Hi Nalini,

For your electron-gas run at $r_s=10$, don't use plain iteration ($a=1$): it will diverge. You can get the best mixing fraction, and the length of the run, with a ruler.

As a reminder, each step keeps a share $1-a$ of the old local field $G$ and takes a share $a$ from a fresh pass through the STLS equations. The plot shows what this does to a small error in $G$.

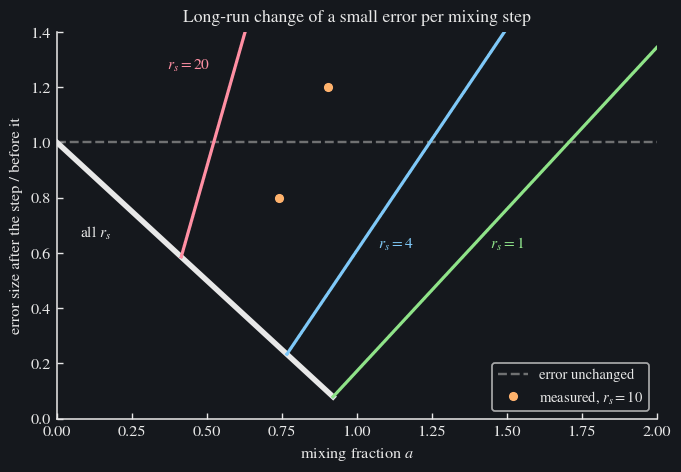

There is no line for $r_s=10$, only the two orange dots, which come from test runs of the iteration. Two are enough. On the coloured branches the fresh pass overcorrects, so the error changes sign at every step, and its size grows linearly with $a$. Lay the ruler through the dots and extend it down to the white line, where the error fades without flipping. The slower-fading error sets the pace, so the corner where the lines meet is the best you can do. Read off its $a$ and its height $h$.

The height gives you the number of steps. To shrink an error by $10^8$ you need

$$N\approx\frac{8}{-\log_{10}h}.$$

Try it first on the pink corner, $r_s=20$: $h\approx0.59$ gives $N\approx8/0.23\approx35$. A full run from $G=0$ took 40, partly because it had further to go: the mismatch between $G$ and the fresh pass started at up to about 8 and had to fall to $10^{-8}$. Now do the same for your corner. My run at $r_s=10$ took 25 steps, so your estimate should land a little below that.

If you're unsure of your reading, round $a$ down. Between the dots the error factor rises by 0.4 while $a$ grows by only about 0.16, a slope of roughly 2.5. The white line has a slope of only 1 in size, so overshooting the corner costs you more than twice as much speed per unit of $a$ as stopping short of it.

Send me your $a$ and $N$ before you start the run.

Tomasz